Averaging a quadrupole coupling tensor over a large-amplitude bend

I consider a linear subunit that is bound in a complex and carries one quadrupolar nucleus. Its coupling tensor, in frequency units, is χ_αβ = eQV_αβ/h. Here eQ is the nuclear quadrupole moment and V_αβ is the traceless tensor of second derivatives of the electrostatic potential at the nucleus. Angles are in radians unless marked otherwise. I work with three premises:

(i) The partner leaves the field gradient of the subunit unchanged, so the tensor stays axial, with the component χ₀ along the subunit axis.

(ii) The principal inertial axes a, b, c of the complex form a rigid frame that does not recoil. The subunit librates in this frame with moment of inertia I.

(iii) The energies of hyperfine coupling and overall rotation are small against the librational spacings. First-order perturbation theory then replaces the tensor by its expectation value ⟨…⟩ in the librational state.

Problem 1. The subunit axis makes the angle θ with a and has azimuth φ, measured from b. Find the averaged tensor.

Solution. In the order a, b, c the unit vector along the subunit is

n = (cos θ, sin θ cos φ, sin θ sin φ).

Axial symmetry makes the two perpendicular principal values equal, and the zero trace fixes each at −χ₀/2. At fixed orientation the tensor is therefore χ₀n_αn_β − (χ₀/2)(δ_αβ − n_αn_β). From here on χ_αβ denotes its average,

χ_αβ = (χ₀/2)(3⟨n_αn_β⟩ − δ_αβ).   (1)

With P₂ = (3cos²θ − 1)/2, I read off

χ_aa = χ₀⟨P₂⟩,   (2)

χ_bb − χ_cc = (3/2)χ₀⟨sin²θ cos 2φ⟩.

Since P₂ lies between −1/2 and 1, so does χ_aa/χ₀. If the distribution is independent of φ, the difference vanishes and χ_bb = χ_cc = −χ_aa/2.

Problem 2. Evaluate χ_aa in the ground state of a two-dimensional harmonic bend, U = kθ²/2, assuming a small amplitude.

Solution. I replace the sphere of orientations near θ = 0 by a plane with coordinates x = θ cos φ and y = θ sin φ. The Hamiltonian is

H = −(ħ²/2I)(∂²/∂x² + ∂²/∂y²) + k(x² + y²)/2.

Acting on ψ = exp(−θ²/(2ε)), the Laplacian gives (θ²/ε² − 2/ε)ψ. The θ² terms in Hψ cancel when ε² = ħ²/(kI), leaving the energy ħ²/(Iε) = ħ√(k/I). This eigenfunction has no node, so it is the ground state.

The area element is θ dθ dφ. Integrating from 0 to ∞, I get

⟨θ²⟩ = ∫θ³exp(−θ²/ε)dθ / ∫θ exp(−θ²/ε)dθ = ε = ħ/√(kI),   (3)

and in the same way ⟨θ⁴⟩ = 2ε². Now P₂ = 1 − (3/2)sin²θ, so to first order in ε

χ_aa = χ₀(1 − (3/2)⟨θ²⟩) = χ₀(1 − (3/2)ħ/√(kI)).   (4)

The inequalities θ² − θ⁴/3 ≤ sin²θ ≤ θ² show that, in this Gaussian state, the part of ⟨P₂⟩ I dropped lies between 0 and ⟨θ⁴⟩/2 = ε².

Problem 3. Remove the potential and find ⟨P₂⟩ for a free rotor with angular momentum j and projection m on a.

Solution. The states are the spherical harmonics Y_j,m, which obey the recurrence

cos θ Y_j,m = A_(j+1) Y_(j+1),m + A_j Y_(j−1),m,

with A_j = √[(j² − m²)/(4j² − 1)]. Orthonormality gives ⟨cos²θ⟩ = A_j² + A_(j+1)², and hence

⟨P₂⟩ = [j(j + 1) − 3m²]/[(2j − 1)(2j + 3)].   (5)

For j = 0 this is zero. That state is isotropic, with ⟨n_αn_β⟩ = δ_αβ/3, so by (1) the whole tensor vanishes. For j = 1, equation (5) gives 2/5 at m = 0 and −1/5 at m = ±1. Free rotation by itself therefore does not remove the coupling.

Problem 4. Connect the two limits with the potential U = k(1 − cos θ) on the full sphere.

Solution. This potential has the same curvature at θ = 0 as the one in Problem 2. I keep ε = ħ/√(kI) as the parameter and measure energy in units of ħ²/2I. With ĵ the angular momentum in units of ħ,

H = ĵ² + λ(1 − cos θ),   λ = 2kI/ħ² = 2/ε².

For small λ, I expand the ground state in Legendre polynomials of cos θ as ψ = 1 + a₁P₁ + a₂P₂. I use ĵ²P_l = l(l + 1)P_l and cos²θ = (1 + 2P₂)/3. First order requires 2a₁ = λ and second order requires 6a₂ = (2/3)λa₁, so a₁ = λ/2 and a₂ = λ²/18. The averages of P₁²P₂ and P₂² over the sphere are 2/15 and 1/5. To leading order,

⟨P₂⟩ = (2/15)a₁² + (2/5)a₂ = λ²/18 = 2/(9ε⁴).   (6)

For general λ, I use the m = 0 harmonics with j = 0 to 24. The matrix X of cos θ has the elements A_j between j − 1 and j, and H is the diagonal matrix j(j + 1) plus λ(1 − X). I add the term t(3X² − 1)/2 to H. By the Hellmann–Feynman theorem, ⟨P₂⟩ is the slope of the lowest eigenvalue at t = 0.

ε = 0.05: ⟨P₂⟩ = 0.9269, while (4) gives 0.9250
ε = 0.15: ⟨P₂⟩ = 0.7915, while (4) gives 0.7750
ε = 0.5: ⟨P₂⟩ = 0.4228, while (4) gives 0.2500
ε = 2: ⟨P₂⟩ = 0.0133, while (6) gives 0.0139
ε = 5: ⟨P₂⟩ = 3.55 × 10⁻⁴, while (6) gives 3.56 × 10⁻⁴

Extending the basis to j = 34 changes the first row by less than one part in a million. The projection factor falls from row to row, from the harmonic limit toward the free-rotor zero. In the first three rows (4) overstates the reduction, by an amount that grows with ε.

The plot below shows ⟨P₂⟩ against ε for the ground state on the full sphere, together with the harmonic result (4). The two merge at small ε, but the straight line (4) crosses zero at ε = 2/3, while the full result stays positive and bends toward the free-rotor zero. The vertical line marks ε = 0.153, the value for the HCl model of Problem 7, where the two still lie close together.

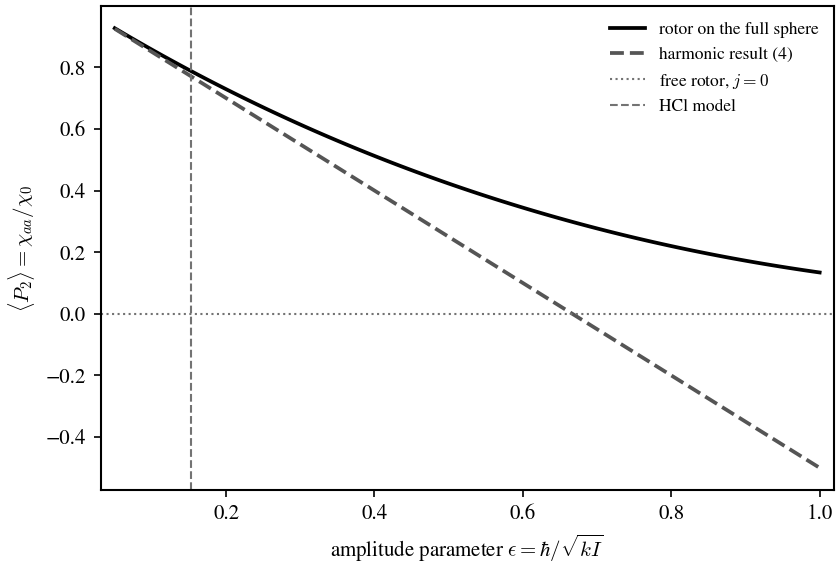

Problem 5. Let ab and ac be mirror planes, with different force constants k_b and k_c for tilting toward b and toward c. Find the ground-state tensor for small amplitudes.

Solution. The mirror planes forbid an xy term, so U = (k_b x² + k_c y²)/2. The motion separates, and the cancellation used in Problem 2 works for each coordinate:

ψ = exp(−x²/(2ε_b) − y²/(2ε_c)),

ε_b = ħ/√(k_b I),   ε_c = ħ/√(k_c I).

Thus ⟨x²⟩ = ε_b/2 and ⟨y²⟩ = ε_c/2. Each off-diagonal product n_αn_β is odd in x or in y and averages to zero. To second order in the angles, n_b² = x², n_c² = y² and n_a² = 1 − x² − y². Equation (1) becomes

χ_aa = χ₀[1 − (3/4)(ε_b + ε_c)],
χ_bb = χ₀[−1/2 + (3/4)ε_b],
χ_cc = χ₀[−1/2 + (3/4)ε_c].   (7)

The trace is zero, and k_b = k_c returns (4). The component χ_aa measures the total amplitude ⟨θ²⟩ = (ε_b + ε_c)/2, while χ_bb − χ_cc = (3/4)χ₀(ε_b − ε_c) measures the anisotropy of the bend.

Problem 6. For nuclear spin s = 3/2, find the hyperfine pattern of the rotational line 1₀₁ ← 0₀₀. Assume a dipole moment along a and a coupling small against the rotational spacings.

Solution. Let J be the overall angular momentum, K its projection on a and M its projection on a laboratory axis Z. Inertial asymmetry couples K to K ± 2, so at J = 1 the state K = 0 stays unmixed, and it is the level 1₀₁.

For M = 1 the angle γ between a and Z has the weight sin²γ per unit solid angle, which gives ⟨cos²γ⟩ = 1/5. The K = 0 state is uniform about a, so the squared direction cosines of b and c with Z each average to 2/5. Using the zero trace,

χ_ZZ = χ_aa/5 + (2/5)(χ_bb + χ_cc) = −χ_aa/5.

Casimir's first-order formula gives the shift of the level with total angular momentum F as

Δν = χ_ZZ[(3/4)C(C + 1) − s(s + 1)J(J + 1)]/[2s(2s − 1)J(2J − 1)],

where C = F(F + 1) − s(s + 1) − J(J + 1). For F = 1/2, 3/2 and 5/2, I find C = −5, −2 and 3, so

Δν(1/2) = −χ_aa/4,   Δν(3/2) = χ_aa/5,   Δν(5/2) = −χ_aa/20.   (8)

The isotropic level 0₀₀ is unshifted and has F = 3/2. The rule ΔF = 0, ±1 allows all three components, and the triplet spans (9/20)|χ_aa|.

Problem 7. Apply the chain to a model of T-shaped C₂H₂–HCl and to its DCl form.

Solution. I take the twofold axis of the T as a, with HCl along it at equilibrium. The acetylene lies along b, and c is normal to the plane. The model has these assumed parameters: chlorine spin s = 1.5, χ₀ = −70 MHz, bond length r = 1.3 Å, in-plane force constant k_b = 120 meV/rad² and out-of-plane force constant k_c = 100 meV/rad². I assume the same values for DCl and include no hyperfine interaction besides that of chlorine. All the numbers below belong to this model.

The masses are 1 amu for H, 2 amu for D and 35 amu for Cl. The subunit turns about its own centre of mass, so I = μr², with μ its reduced mass. Equations (7) and (8) give, for HCl and DCl in that order:

I: 1.64 and 3.20 amu Å²
ε_b: 0.146 and 0.104
ε_c: 0.160 and 0.114
χ_aa: -53.98 and -58.52 MHz
χ_bb: 27.36 and 29.52 MHz
χ_cc: 26.63 and 29.00 MHz
Δν(1/2): 13.50 and 14.63 MHz
Δν(3/2): -10.80 and -11.70 MHz
Δν(5/2): 2.70 and 2.93 MHz

For HCl the root-mean-square tilt is 22.4°. The difference χ_bb − χ_cc = 0.73 MHz is positive because χ₀ is negative and the out-of-plane bend is the softer one. The isotropic rotor of Problem 4, taken at ε = (ε_b + ε_c)/2 = 0.153, gives χ_aa = -55.17 MHz, which differs from the harmonic value by 2.2%.

Both ε_b and ε_c scale as 1/√I. Deuteration therefore multiplies χ₀ − χ_aa by ρ = √(I_HCl/I_DCl) = 0.717. Within the harmonic model the two averaged constants then determine the unperturbed one without the force constants:

χ₀ = [χ_aa(DCl) − ρχ_aa(HCl)]/(1 − ρ).

A subunit fixed along a would give a triplet spanning 31.5 MHz. Zero-point libration multiplies this span by χ_aa/χ₀, which is 0.771 for the model C₂H₂–HCl and 0.836 for the model C₂H₂–DCl. The spans become 24.3 MHz and 26.3 MHz.